ELECTRON COUNTING ON ANION-DIMER 2×N SURFACES OF ZINCBLENDE (001)

A zincblende (001) surface carries D top-layer anion dimers per 2×N cell on a complete layer of cations, each of which has V valence electrons. We show that a neutral surface of this kind has all bonding levels and anion dangling bonds filled, and all antibonding levels and cation dangling bonds empty, under the necessary and sufficient condition

D/N = V/(2(V − 1)).

The derivation lists the orbitals of one cell, counts the electrons they require, counts the electrons the atoms supply, and equates the two numbers.

Premises and conventions

P1 (compound). The crystal is a binary compound with the zincblende structure. Each cation brings V valence electrons and each anion brings 8 − V. The cation is the partner with fewer valence electrons, so V is 1, 2 or 3. The words cation and anion name the two sublattices, and the electrons are counted from neutral atoms.

P2 (structure). The outermost cation layer and all layers beneath it are complete. The sites of the anion layer above it are occupied in part or in full. Every anion of this top layer is bonded to two cations below it and to one neighbouring anion, with which it forms a dimer. There are no bonds between cations. The pattern repeats with a 2×N cell that contains D dimers, where N and D are whole numbers and N is at least 1.

P3 (orbitals). Every atom has four orthonormal sp³ hybrids, one for each tetrahedral direction. Two hybrids on neighbouring atoms that are directed towards each other form a bond, with one bonding and one antibonding level. A hybrid without a partner is a dangling bond and gives one level. By the Pauli principle each level holds at most two electrons.

P4 (filling). The filling to be achieved has two electrons in every bonding level, two in every anion dangling bond, and none in any cation dangling bond or antibonding level.

P5 (neutrality). The surface exchanges no electrons with the interior of the crystal or with the surroundings.

The z axis points along [001], out of the crystal, and ẑ is its unit vector. The cubic lattice constant is a, and e is the positive elementary charge. In the symbol 2×N the first factor refers to the direction of the dimer bond. One monolayer is one atom per 1×1 surface cell. All counts refer to one 2×N cell unless another unit is named.

Step 1. Geometry of the layers

Put a cation at the origin. By P1 its four anion neighbours lie at

d₁ = (a/4)(1, 1, 1),  d₂ = (a/4)(−1, −1, 1),
d₃ = (a/4)(1, −1, −1),  d₄ = (a/4)(−1, 1, −1).

The bonds of an anion are the opposite vectors, −d₁ to −d₄. Every bond changes z by a/4, so the crystal is a stack of alternating cation and anion layers with spacing a/4. Each atom has two bonds to the layer above and two to the layer below.

The cations form a face-centred cubic lattice. Its points in the plane z = 0 are generated by

u = (a/2)(−1, 1, 0),  w = (a/2)(1, 1, 0).

These vectors are perpendicular and have length a/√2, so the 1×1 cell is a square of area a²/2 with one atom of each layer. In terms of them,

d₁ = w/2 + (a/4)ẑ,  d₂ = −w/2 + (a/4)ẑ,
−d₃ = u/2 + (a/4)ẑ,  −d₄ = −u/2 + (a/4)ẑ.

The first line shows that the upward hybrids of a cation lean along ±w. An anion of the top layer therefore bridges two cations that are separated by w, and its two bonds to them are called back bonds. The second line shows that the upward hybrids of this anion lean along ±u. Two top anions separated by u thus have one hybrid each that leans towards the other, and these two hybrids form the dimer bond. The pairing doubles the period along u.

The 2×N cell is spanned by 2u and Nw. Its area is

A = 2N · a²/2 = Na².  (1)

It contains 2N atoms of every complete layer. The 2N sites of the top anion layer make up N dimer sites, arranged in a row along w. Of these, D are occupied and N − D are vacant, so that

0 ≤ D ≤ N.  (2)

The top layer holds 2D anions on 2N sites. Its coverage in monolayers is therefore θ = D/N.

Step 2. Inventory of bonds and dangling bonds

Define the surface region as all hybrids of the top-layer anions together with the upward hybrids of the outermost cation layer. The 2D anions contribute 8D hybrids, and the 2N cations contribute 4N.

By P2 each top anion uses two hybrids for back bonds and one for the dimer bond. Its fourth hybrid is a dangling bond. One dimer thus has four back bonds, one dimer bond and two anion dangling bonds.

Each back bond uses one upward cation hybrid, so 4D of the 4N upward hybrids are bonded. The others point at vacant anion sites. Since P2 excludes bonds between cations, they are dangling bonds, four for each vacant dimer site. The cell contains

back bonds: 4D,
dimer bonds: D,
anion dangling bonds: 2D,
cation dangling bonds: 4(N − D).  (3)

A bond uses two hybrids and a dangling bond uses one. The list (3) therefore accounts for

2 · 4D + 2 · D + 2D + 4(N − D) = 8D + 4N

hybrids, which is the full number in the surface region. The list depends on how many dimer sites are occupied and does not depend on which ones they are.

Step 3. Order of the levels

The filling P4 is a ground state if every level that it fills lies below every level that it leaves empty. We establish this order in the following model. A hybrid has the energy E_an on an anion and E_cat on a cation, with E_cat > E_an. The two hybrids of a cation–anion bond are coupled by the matrix element −b, and those of a dimer bond by −t, with b and t positive. All other couplings are zero.

The Hamiltonian then separates into one 2×2 block for each bond and one diagonal element for each dangling bond. For a cation–anion bond the secular equation is

(E_cat − E)(E_an − E) − b² = 0.

With Δ = (E_cat − E_an)/2, its roots are

E± = (E_cat + E_an)/2 ± √(Δ² + b²).  (4)

The square root exceeds Δ, so E₋ < E_an and E₊ > E_cat. For a dimer bond both diagonal elements equal E_an, and the secular equation (E_an − E)² − t² = 0 gives a bonding level E_an − t and an antibonding level E_an + t. The dangling bonds stay at E_an and E_cat.

The levels fall into two sets:

lower set: E₋, E_an − t, E_an;
upper set: E_cat, E_an + t, E₊.

No level of the lower set lies above E_an. No level of the upper set lies below E_an + min(2Δ, t). The sets are therefore separated by a gap of at least min(2Δ, t), which is positive.

The lower set consists of the bonding levels and the anion dangling bonds, which are the levels that P4 fills. Hence P4 describes the ground state of the model when the number of electrons is twice the number of levels in the lower set. With more electrons, some must enter the upper set. With fewer, the lower set is incompletely filled. What remains is to compare the two numbers, and this comparison involves none of the parameters Δ, b and t.

Step 4. Electrons required

By P4 and the list (3), the 4D back bonds require 8D electrons, the D dimer bonds require 2D, and the 2D anion dangling bonds require 4D. The cation dangling bonds require none. The surface region must therefore hold

n_req = 8D + 2D + 4D = 14D  (5)

electrons. Each dimer brings seven levels into the lower set, and a vacant dimer site brings none.

Step 5. Electrons supplied

Divide the valence electrons of each atom equally among its four hybrids. A cation hybrid then carries V/4 electrons and an anion hybrid carries (8 − V)/4. A cation–anion bond receives

V/4 + (8 − V)/4 = 2

electrons, which is the number that P4 demands. Every bond beneath the outermost cation layer is thus filled by its own two hybrids, with no surplus and no deficit. This includes the bonds formed by the downward hybrids of the outermost cations.

By P5 the surface region has the electrons of its own hybrids at its disposal. The 8D anion hybrids carry 2D(8 − V), and the 4N upward cation hybrids carry NV. The supply is

n_sup = 2D(8 − V) + NV.  (6)

The term NV is half of the 2NV valence electrons of the outermost cation layer. The other half is used in the bonds to the anion layer below.

Define the electron excess per cell as q = n_sup − n_req. From (5) and (6),

q = 2D(8 − V) + NV − 14D = NV − 2(V − 1)D.  (7)

A positive q means that electrons are left over after the lower set has been filled. A negative q means that electrons are missing from it. Since N, D and V are whole numbers, q is an integer.

Step 6. The same excess from whole atoms

The equal division among hybrids in Step 5 is a device of counting. To show that (7) does not depend on it, we count whole atoms in a slab of M cation layers and M − 1 anion layers, with a dimer layer on each face.

The operation (x, y, z) → (y, −x, −z) sends d₁, d₂, d₃, d₄ into d₃, d₄, d₂, d₁ and maps the face-centred cubic lattice onto itself. Applied about an atom of the central layer, it exchanges the two faces of the slab. We give the lower face the image of the upper dimer pattern. Its dimers are turned by a right angle, and it has the same number D of them per area A.

Per area A the slab contains 2NM cations, 2N(M − 1) interior anions and 4D dimer anions. Their valence electrons number

2NMV + 2N(M − 1)(8 − V) + 4D(8 − V).

Each interior anion has four bonds, and each interior bond ends on one interior anion. There are thus 8N(M − 1) interior bonds, which require 16N(M − 1) electrons. By (5) the two faces require 28D more. The excess of the slab is

2NMV + 2N(M − 1)(8 − V) − 16N(M − 1) + 4D(8 − V) − 28D
= 2NMV − 2N(M − 1)V + 4D − 4VD
= 2[NV − 2(V − 1)D] = 2q.

The thickness M has cancelled. The two faces are equivalent, so each has the excess q of equation (7), obtained here without dividing the electrons of any atom.

Step 7. The condition

If the neutral surface has the filling P4, its electrons number both n_sup and n_req, so q = 0. Conversely, if q = 0, the electrons fill the lower set completely and none remains for the upper set, which is the filling P4. The necessary and sufficient condition is therefore

2(V − 1)D = NV.  (8)

For V = 1 the left side vanishes and the right side equals N, so no number of dimers satisfies (8). For V = 2 or 3 we divide by 2(V − 1)N and obtain

D/N = V/(2(V − 1)).  (9)

This is the stated result, and it holds under P1 to P5. We write θ₀ for the coverage on the right side of (9). Equation (7) then takes the form

q = 2(V − 1)N(θ₀ − θ).  (10)

A surface with fewer dimers than (9) demands has electrons left over, and one with more dimers lacks electrons. Each added dimer lowers q by 2(V − 1), because it requires 14 electrons and brings 2(8 − V).

Step 8. The electron transfer behind the condition

Start from the division of Step 5 and follow the electrons that must move to reach P4. The back bonds already hold two electrons each and take no part.

Each cation dangling bond holds V/4 electrons and must give up all of them. The 4(N − D) cation dangling bonds together release V(N − D) electrons.

A dimer bond is formed by two anion hybrids and holds 2(8 − V)/4 = 4 − V/2 electrons. It needs two, so it releases 2 − V/2. An anion dangling bond holds 2 − V/4 electrons and must gain V/4. The net demand of one dimer, with its two dangling bonds, is

2 · V/4 − (2 − V/2) = V − 2.

The amount released by the cations minus the demand of the D dimers is

V(N − D) − (V − 2)D = NV − 2(V − 1)D = q,

in agreement with (7). Condition (8) can therefore be written as

V(N − D) = (V − 2)D.  (11)

In words, each vacant dimer site gives V electrons, each occupied site takes V − 2, and the two totals must balance within the cell.

Step 9. Solutions in whole numbers

For a III–V compound, V = 3, and (9) gives

D/N = 3/4.

Equation (8) reads 4D = 3N. Since 3 and 4 have no common factor, N must be a multiple of 4, and the solutions are N = 4m, D = 3m with m = 1, 2, 3, … The smallest cell is 2×4, with three dimers and one vacant dimer site. In the balance (11), one vacant site gives three electrons and three dimers take one each. The four possible positions of the vacant site differ by translations along w, so they describe a single pattern.

For a II–VI compound, V = 2, and (9) gives

D/N = 1.

Every dimer site is occupied, and the smallest cell is 2×1. By (3) there are no cation dangling bonds. By Step 8 the net demand of a dimer is zero, because the one electron released by its dimer bond completes its two dangling bonds. Both solutions satisfy the bound (2).

The electrons supplied are compared with the electrons required in the figure, which shows their difference q from (7) against the coverage θ = D/N for N = 4; a periodic surface corresponds to the points where D is a whole number. The excess falls through zero at θ = 0.75 for V = 3 and reaches zero only at full coverage for V = 2. For V = 1 each dimer brings exactly as many electrons as it requires, so q stays at 4 and no coverage gives a balance.

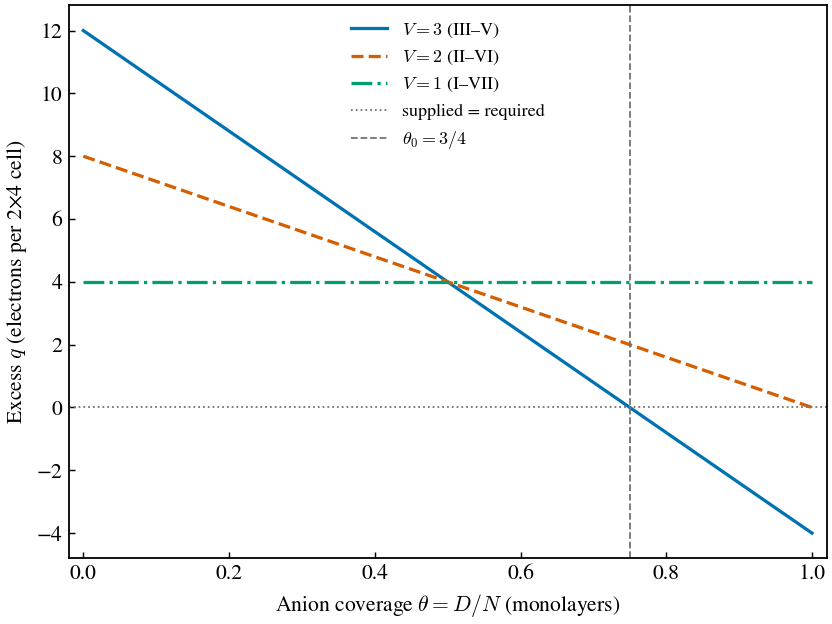

Step 10. Electrostatic meaning of the excess

Now impose the filling P4 for arbitrary D, setting P5 aside. Model each atomic layer as a uniformly charged plane in a medium of permittivity εε₀, where ε is the static dielectric constant, and take the field above the surface to be zero. Assign f of the two electrons of every cation–anion bond to the cation and 2 − f to the anion, with any f between 0 and 2.

A dimer has the core charge 2(8 − V). It holds six electrons in its dimer bond and dangling bonds, and 4(2 − f) in its back bonds. The outermost cation layer takes part in 4N bonds downwards and 4D bonds upwards. In units of e per cell, the charges of the layers are

dimer layer: D[2(8 − V) − 6 − 4(2 − f)] = −2(V − 1)D + 4fD,
outermost cation layer: 2NV − 4f(N + D),
interior anion layer: 2N[(8 − V) − 4(2 − f)] = −2N(V − 4f),
interior cation layer: 2N(V − 4f).

By Gauss's law, the field between two planes is the total charge above that point divided by εε₀A, counted positive into the crystal. Just beneath the outermost cation layer this charge is eQ₁, with

Q₁ = 2NV − 2(V − 1)D − 4fN.

Beneath the next anion layer it is eQ₂, with

Q₂ = Q₁ − 2N(V − 4f) = −2(V − 1)D + 4fN.

The next cation layer restores Q₁, and the two values alternate from there on. The intervals have equal width a/4, so the mean field is set by the arithmetic mean

(Q₁ + Q₂)/2 = NV − 2(V − 1)D = q.

The share f has cancelled, and the mean field in the crystal is

F = eq/(εε₀A).  (12)

A surface with the filling P4 thus acts as a sheet of charge eq per cell. If q is not zero and no other charge is present, the potential changes in proportion to the depth. Condition (9) is therefore also the condition for zero mean field. For f = 0 it has a direct reading: the dimer layer, of charge −2(V − 1)D, must cancel half of the charge 2NV of the cation layer beneath it.

Step 11. Exchange of electrons with a doped interior

We keep the filling P4 and replace P5 by the following premise. The sheet charge eq per cell is compensated by a depletion layer of width W, in which ionised dopants form a uniform background of number density n. These are donors if q is negative and acceptors if q is positive. The crystal is neutral and free of field beyond the depth W, and the band bending eφ does not exceed the band gap E_g.

Overall neutrality requires

nW = |q|/A.

By Gauss's law, the magnitude of the field at a depth s within the layer is en(W − s)/(εε₀). Integrating from s = 0 to s = W gives the potential drop

φ = enW²/(2εε₀) = eq²/(2εε₀nA²).  (13)

The premise eφ ≤ E_g then limits the width and the excess:

W ≤ W_max = √(2εε₀E_g/n)/e,

|q| ≤ q_max = nAW_max = A√(2εε₀nE_g)/e.  (14)

For a periodic surface q is an integer. Whenever q_max < 1, the bound (14) forces q = 0, and condition (9) holds for the doped crystal as well.

If cells with different D are mixed and their charge is treated as a uniform sheet, (10) holds for the mean values of q and θ, because it is linear. Combining (1), (10) and (14) gives, for V = 2 or 3,

|θ − θ₀| ≤ q_max/(2(V − 1)N) = a²√(2εε₀nE_g)/(2(V − 1)e).  (15)

Solving (13) for n at eφ = E_g gives the smallest dopant density that can compensate a given excess:

n_min = e²q²/(2εε₀E_gA²).  (16)

Step 12. Numerical illustration: AlAs(001) 2×4

For AlAs, Al is the cation with V = 3, and As is the anion with 8 − V = 5 valence electrons. With N = 4, equation (9) gives D = 3 As dimers per cell and an As coverage of θ₀ = 0.75 monolayer.

By (3) the cell has 12 back bonds, 3 dimer bonds, 6 As dangling bonds and 4 Al dangling bonds. The electrons required are 24 in the back bonds, 6 in the dimer bonds and 12 in the As dangling bonds, a total of 42. By (6) the top-layer As atoms supply 30 electrons and the upward hybrids of the Al layer supply 12, a total of 42. The two totals agree.

In the terms of Step 8, the four Al dangling bonds release 3/4 of an electron each and the three dimer bonds release 1/2 each. The sum, 9/2, is taken up by the six As dangling bonds, which gain 3/4 each.

Equations (5) to (7) give the following counts for one to four dimers in the same cell:

D = 1: required 14, supplied 22, q = 8
D = 2: required 28, supplied 32, q = 4
D = 3: required 42, supplied 42, q = 0
D = 4: required 56, supplied 52, q = -4

A neutral cell with two dimers must place four electrons in the upper set of levels. A neutral cell with a full As layer lacks four electrons in its As dangling bonds.

To turn the counts into densities, take a model crystal with an assumed lattice constant a = 0.57 nm and an assumed dopant density n = 10¹⁸ cm⁻³. The lengths, densities and bounds that follow belong to this model. For the dielectric constant and the gap we use compiled values for AlAs at 300 K: ε = 10.06 (Ioffe Institute) and E_g = 2.16 eV (Wing 2021).

The cell measures 0.806 nm along the dimer bonds and 1.61 nm across them, and by (1) its area is A = 1.30 nm². One monolayer is 2/a² = 6.16 × 10¹⁴ atoms per cm². The surface that satisfies (9) carries D/A = 2.31 × 10¹⁴ dimers per cm², or 4.62 × 10¹⁴ top-layer As atoms per cm².

The depletion layer reaches a band bending equal to the gap at W_max = 49.0 nm. By (14) it can compensate at most q_max = 0.0637 electrons per cell, which is less than 1. By (15) the mean As coverage of a mixture of cells can differ from 3/4 by at most 0.00398 monolayer.

The neighbouring choices D = 2 and D = 4 both have |q| = 4. With the filling P4 they would carry 3.08 × 10¹⁴ elementary charges per cm². By (16), compensating this charge would take a dopant density of at least 3.94 × 10²¹ cm⁻³, which is 3900 times the assumed density and 18 percent of the density 4/a³ of cation sites. At the assumed doping, the periodic 2×4 surface of the model therefore has filled As dangling bonds and empty Al dangling bonds with three As dimers and one vacant dimer site per cell, so that D/N = 3/4.